# Two-orbital energy and charge transfer of a dative surface bond

## 1. Premises and conventions

A dative surface bond is here a bond between a lone pair of an adsorbate, which supplies both electrons, and an empty orbital of the surface. The model has five premises.

- **P1, two orbitals.** The electrons move in the space spanned by a normalised donor orbital $|D\rangle$ (the lone pair) and a normalised acceptor orbital $|A\rangle$ (the empty surface orbital). Neither couples to any further orbital.
- **P2, overlap neglected.** $\langle D|A\rangle=0$.
- **P3, independent electrons.** Each electron has the same spin-independent Hermitian Hamiltonian $\hat h$, whose matrix elements do not depend on the occupations. The energy is the sum of the occupied orbital energies, with no added term for electron repulsion, core repulsion or deformation.
- **P4, fixed nuclei.** The matrix elements are taken at one geometry, with the donor level $\varepsilon_D=\langle D|\hat h|D\rangle$ below the acceptor level $\varepsilon_A=\langle A|\hat h|A\rangle$.
- **P5, filling.** The system holds two electrons and is in its ground state.

The level gap is $G=\varepsilon_A-\varepsilon_D>0$. Multiplying $|A\rangle$ by a phase factor changes no energy or population, so the phase is chosen to make the coupling real and negative: $\langle D|\hat h|A\rangle=-b$ with $b>0$. In the basis $(|D\rangle,|A\rangle)$,

$$
h=\begin{pmatrix}\varepsilon_D&-b\\-b&\varepsilon_A\end{pmatrix}. \tag{1}
$$

The reference state is the ground state for $b=0$ at the same $\varepsilon_D$ and $\varepsilon_A$. Since $G>0$, it has both electrons in $|D\rangle$ and the energy $2\varepsilon_D$.

Two quantities are sought:

- the **energy gain** $\Delta E=2\varepsilon_D-E_0$, where $E_0$ is the coupled ground-state energy, so that $\Delta E>0$ means stabilisation;
- the **charge transfer** $q$, the mean number of electrons in $|A\rangle$, so that the adsorbate acquires the charge $+qe$ and the surface $-qe$, with $e>0$ the elementary charge.

## 2. One-electron levels

Write an orbital as $|\psi\rangle=c_D|D\rangle+c_A|A\rangle$. Project $\hat h|\psi\rangle=E|\psi\rangle$ on $\langle D|$ and on $\langle A|$. By P2 no overlap terms appear:

$$
(\varepsilon_D-E)\,c_D-b\,c_A=0,\qquad -b\,c_D+(\varepsilon_A-E)\,c_A=0 .
$$

A non-zero solution requires a vanishing determinant:

$$
(\varepsilon_D-E)(\varepsilon_A-E)-b^2=0 . \tag{2}
$$

Introduce the midpoint $\bar\varepsilon=(\varepsilon_D+\varepsilon_A)/2$, so that $\varepsilon_D=\bar\varepsilon-G/2$ and $\varepsilon_A=\bar\varepsilon+G/2$. The product in (2) becomes $(E-\bar\varepsilon)^2-G^2/4$. Hence $(E-\bar\varepsilon)^2=G^2/4+b^2$, with the roots

$$
E_\pm=\bar\varepsilon\pm\frac W2,\qquad W\equiv\sqrt{G^2+4b^2}. \tag{3}
$$

$W$ is the splitting of the coupled levels, and $W>G$ because $b>0$. Measured from the uncoupled levels,

$$
E_-=\varepsilon_D-\delta,\qquad E_+=\varepsilon_A+\delta,\qquad \delta=\frac{W-G}{2}>0 . \tag{4}
$$

The bonding level $E_-$ falls by the same amount as the antibonding level $E_+$ rises. Their orbitals are denoted $\psi_-$ and $\psi_+$.

## 3. Energy gain

By P3 the two-electron Hamiltonian is $\hat h(1)+\hat h(2)$. The Slater determinants built from the four spin orbitals of $\psi_-$ and $\psi_+$ form a basis of its eigenstates. The Pauli principle allows six of them:

| Occupation | Determinants | Energy |
|---|---|---|
| both electrons in $\psi_-$ | 1 | $2E_-$ |
| one in $\psi_-$, one in $\psi_+$ | 4 | $2E_-+W$ |
| both electrons in $\psi_+$ | 1 | $2E_-+2W$ |

Since $W>0$, the ground state is the non-degenerate singlet with both electrons in $\psi_-$. Its energy is $E_0=2E_-=2\varepsilon_D-2\delta$. The gain is therefore $2\delta$:

$$
\boxed{\;\Delta E=\sqrt{G^2+4b^2}-G\;} \tag{5}
$$

The identity $(W-G)(W+G)=4b^2$ gives the equivalent form

$$
\Delta E=\frac{4b^2}{W+G}. \tag{6}
$$

To isolate the role of the empty acceptor, replace P5 for this paragraph by a ground-state filling with $n_-$ electrons in the lower level and $n_+$ in the upper. By (4), switching on $b$ lowers the energy by $(n_--n_+)\,\delta$. A lone pair thus gains $2\delta$ against an empty orbital, $\delta$ against a half-filled one and nothing against a filled one.

## 4. Bonding orbital and charge transfer

Equation (3) gives $(G/W)^2+(2b/W)^2=1$, so a mixing angle $\theta$ can be defined by

$$
\cos2\theta=\frac GW,\qquad \sin2\theta=\frac{2b}{W},\qquad 0<\theta<\frac\pi4 . \tag{7}
$$

The range follows from $G>0$ and $b>0$. With (7), the matrix (1) reads

$$
h=\bar\varepsilon\,\mathbb 1-\frac W2\,M,\qquad M=\begin{pmatrix}\cos2\theta&\sin2\theta\\ \sin2\theta&-\cos2\theta\end{pmatrix}.
$$

The subtraction formulas for cosine and sine give

$$
M\begin{pmatrix}\cos\theta\\ \sin\theta\end{pmatrix}
=\begin{pmatrix}\cos(2\theta-\theta)\\ \sin(2\theta-\theta)\end{pmatrix}
=\begin{pmatrix}\cos\theta\\ \sin\theta\end{pmatrix}.
$$

This vector therefore belongs to the eigenvalue $\bar\varepsilon-W/2=E_-$ of $h$. Because $h$ is Hermitian, the orthogonal vector belongs to $E_+$:

$$
|\psi_-\rangle=\cos\theta\,|D\rangle+\sin\theta\,|A\rangle,\qquad
|\psi_+\rangle=-\sin\theta\,|D\rangle+\cos\theta\,|A\rangle . \tag{8}
$$

By P1 and P2 the projectors $|D\rangle\langle D|$ and $|A\rangle\langle A|$ are orthogonal and sum to the identity. An electron in $\psi_-$ is thus found in $|D\rangle$ with probability $\cos^2\theta$ and in $|A\rangle$ with probability $\sin^2\theta$. Two electrons give

$$
q=2\sin^2\theta=1-\cos2\theta .
$$

Inserting (7),

$$
\boxed{\;q=1-\frac{G}{\sqrt{G^2+4b^2}}\;} \tag{9}
$$

Since $0<G/W<1$, the transfer obeys $0<q<1$. The lone pair keeps $2-q$ electrons, more than half of the pair.

The meaning of a fractional $q$ follows from the spatial part of the ground state, $\psi_-(1)\,\psi_-(2)$. Expanded with (8), it is

$$
\cos^2\theta\,|DD\rangle+\sin\theta\cos\theta\,\bigl(|DA\rangle+|AD\rangle\bigr)+\sin^2\theta\,|AA\rangle ,
$$

where the two letters name the orbitals of electrons 1 and 2. Square the amplitudes and use $\sin^2\theta=q/2$. The probabilities of finding zero, one or two electrons in the acceptor are

$$
P_0=\Bigl(1-\frac q2\Bigr)^2,\qquad P_1=q\Bigl(1-\frac q2\Bigr),\qquad P_2=\frac{q^2}{4}. \tag{10}
$$

They sum to 1, and their mean $P_1+2P_2$ equals $q$.

## 5. The balance that fixes the transfer

Put both electrons in a trial orbital $|\chi\rangle=\cos\varphi\,|D\rangle+\sin\varphi\,|A\rangle$ with $0\le\varphi\le\pi/2$. By (1) their energy is

$$
2\langle\chi|\hat h|\chi\rangle=2\varepsilon_D\cos^2\varphi+2\varepsilon_A\sin^2\varphi-4b\sin\varphi\cos\varphi .
$$

The trial transfer is $u=2\sin^2\varphi$, and $2\sin\varphi\cos\varphi=\sqrt{u(2-u)}$. Relative to the reference state the energy is

$$
f(u)=Gu-2b\sqrt{u(2-u)} . \tag{11}
$$

The first term is the cost of promoting $u$ electrons across the gap. The second is the lowering due to the coupling. Near $u=0$ the cost grows as $u$ and the lowering as $\sqrt u$, so any $b>0$ makes some transfer favourable.

For $0<u<2$ the derivatives are

$$
f'(u)=G-\frac{2b\,(1-u)}{\sqrt{u(2-u)}},\qquad f''(u)=\frac{2b}{[u(2-u)]^{3/2}}>0 .
$$

A stationary point is therefore the unique minimum. The condition $f'=0$ requires $u<1$. Square it and use $u(2-u)=1-(1-u)^2$ to obtain $G^2=W^2(1-u)^2$. Hence $u=1-G/W$, which is (9).

Define the bond order $p=2c_Dc_A$ of the doubly occupied orbital $\psi_-$. By (7) and (8), $p=\sin2\theta=2b/W=\sqrt{q(2-q)}$. The depth of the minimum is

$$
-f(q)=2bp-Gq=\frac{4b^2}{W}-G+\frac{G^2}{W}=W-G , \tag{12}
$$

which is (5). The share of the coupling term spent on promotion is

$$
\frac{Gq}{2bp}=\frac{G\,(W-G)}{4b^2}=\frac{G}{W+G}<\frac12 . \tag{13}
$$

## 6. Relations between energy and charge

The ground state is normalised and non-degenerate, and the basis does not depend on $G$ or $b$, so the Hellmann–Feynman theorem applies. At fixed $\varepsilon_D$, the operator $\partial\hat h/\partial G$ is $|A\rangle\langle A|$, whose expectation value summed over both electrons is $q$. The operator $\partial\hat h/\partial b$ is $-|D\rangle\langle A|-|A\rangle\langle D|$, whose summed expectation value is $-2p$. With $\Delta E=2\varepsilon_D-E_0$,

$$
\frac{\partial\,\Delta E}{\partial G}=-q,\qquad \frac{\partial\,\Delta E}{\partial b}=2p . \tag{14}
$$

Direct differentiation of (5) gives $G/W-1$ and $4b/W$, in agreement with (14). Differentiation of (9) gives

$$
\frac{\partial q}{\partial G}=-\frac{4b^2}{W^3}<0,\qquad \frac{\partial q}{\partial b}=\frac{4bG}{W^3}>0 .
$$

Raising the lone pair, lowering the acceptor or strengthening the coupling thus increases both the gain and the transfer. As $G\to0$ at fixed $b$, they approach $\Delta E=2b$ and $q=1$, the values for an equally shared pair.

Equations (5) and (9) combine to $q=\Delta E/W$. Insert $W=\Delta E/q$ in $G=W(1-q)$ and in $2b=Wp$:

$$
G=\Delta E\,\frac{1-q}{q},\qquad b=\frac{\Delta E}{2}\sqrt{\frac{2-q}{q}} . \tag{15}
$$

A gain $\Delta E>0$ and a transfer $0<q<1$ together determine both parameters of the model.

## 7. Weak coupling

Set $x=b/G$ and $w=W/G=\sqrt{1+4x^2}$. Then $\Delta E=G(w-1)$ and $q=1-1/w$. The binomial series in $4x^2$ converge for $x<1/2$ and give

$$
\frac{\Delta E}{G}=2x^2-2x^4+4x^6-\dots,\qquad q=2x^2-6x^4+20x^6-\dots
$$

For $b\ll G$ the leading terms are the weak-coupling forms

$$
\boxed{\;\Delta E\simeq\Delta E_{\rm w}=\frac{2b^2}{G},\qquad q\simeq q_{\rm w}=\frac{2b^2}{G^2}\;} \tag{16}
$$

They satisfy $\Delta E_{\rm w}=G\,q_{\rm w}$: in this limit the gain per transferred electron equals the level gap. By (13), promotion then uses up half of the coupling term.

The error of (16) can be bounded for every $x>0$ without the series. Equation (6) and $q=\Delta E/W$ give

$$
\frac{\Delta E_{\rm w}}{\Delta E}=\frac{1+w}{2},\qquad \frac{q_{\rm w}}{q}=\frac{w\,(1+w)}{2}. \tag{17}
$$

Since $w>1$, both ratios exceed 1, and the ratio for the charge is the larger by the factor $w$. From $x^2=(w^2-1)/4$ follows $1+2x^2-w=(w-1)^2/2>0$, so $w<1+2x^2$. Insert this inequality and $w^2=1+4x^2$ in (17):

$$
0<\frac{\Delta E_{\rm w}}{\Delta E}-1<x^2,\qquad 0<\frac{q_{\rm w}}{q}-1<3x^2 . \tag{18}
$$

For a relative error below $\eta$, it therefore suffices that $b\le G\sqrt\eta$ for the energy and $b\le G\sqrt{\eta/3}$ for the charge.

**Range of validity.** Equations (5) and (9) hold under P1–P5 for every $G>0$ and $b>0$. The forms (16) need $b\ll G$ in addition, with the errors bounded by (18).

## 8. Illustration: a model of trimethylamine on Ge(100)

Adopt P1–P5, taking $|D\rangle$ as a lone pair on the nitrogen of $\mathrm{N(CH_3)_3}$ and $|A\rangle$ as an empty dangling bond on one surface Ge atom. The inputs are:

- the fundamental band gap of Ge, $E_g=$ 0.66 eV at 300 K (compiled value, Wing 2021);
- a donor level assumed to lie $d=$ 2 eV below the valence-band maximum;
- an acceptor level assumed to lie at the conduction-band minimum;
- an assumed coupling $b=$ 1.2 eV.

The results rest on these assumptions and are the model's, not the material's.

The level gap is $G=d+E_g=$ 2.66 eV, so $x=$ 0.451. Equation (3) gives the splitting $W=$ 3.58 eV, and (7) gives the mixing angle $\theta=$ 21.0°.

| Quantity | From (5) and (9) | From (16) | Relative excess (17) | Bound (18) |
|---|---|---|---|---|
| Energy gain | 0.923 eV | 1.08 eV | 17.3 % | 20.4 % |
| Electrons transferred | 0.258 | 0.407 | 58.0 % | 61.1 % |

For a tolerance $\eta=$ 0.1, the sufficient conditions of Section 7 are $b\le$ 0.84 eV for the energy and $b\le$ 0.49 eV for the charge. The assumed coupling exceeds both limits, and both weak-coupling values miss this tolerance, so the full formulas are used below.

The reduced gain $\Delta E/G$ and the transfer $q$ start along the same weak-coupling parabola $2x^2$ and fall below it as the coupling grows, the transfer sooner and further than the gain. The curves follow from (5), (9) and (16) and depend only on $x=b/G$. The vertical line marks the model bond at $x=$ 0.451, where the parabola lies 17.3 % above the gain and 58.0 % above the transfer.

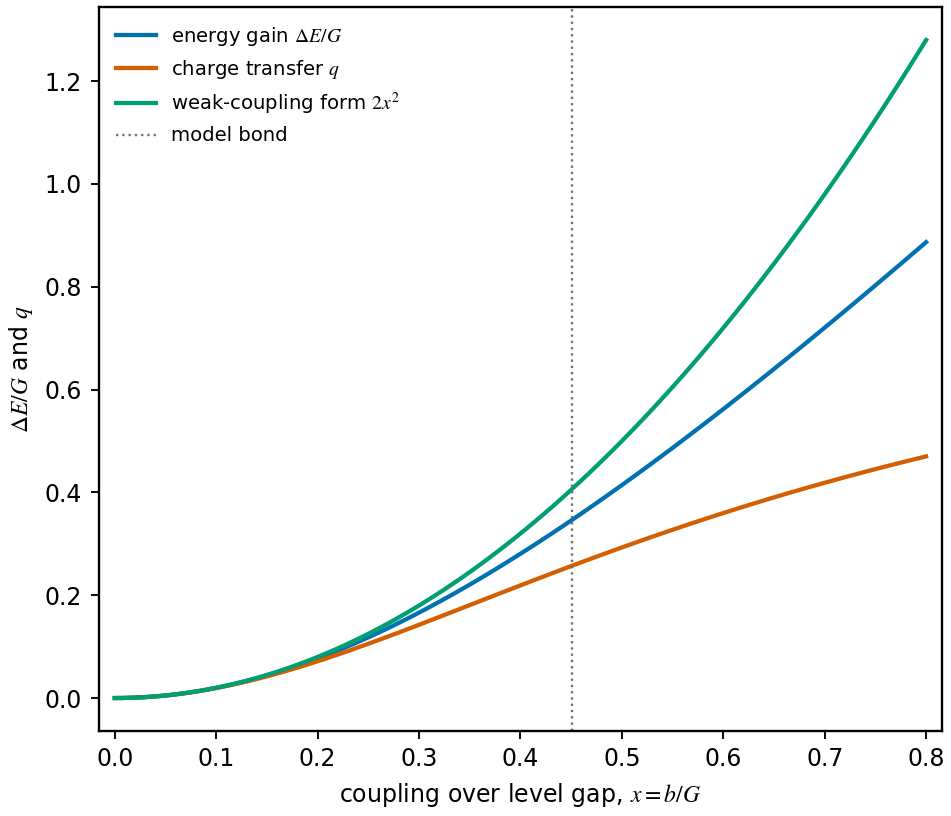

The bond order is $p=$ 0.670. In (12), the coupling term $2bp=$ 1.608 eV is opposed by the promotion cost $Gq=$ 0.685 eV. By (10), the Ge orbital is empty with probability 0.759, singly occupied with probability 0.224 and doubly occupied with probability 0.017.

The model bond gains 0.923 eV, or 89.0 kJ/mol, and moves 0.258 electrons from the amine to the surface, leaving 1.74 electrons in the lone pair.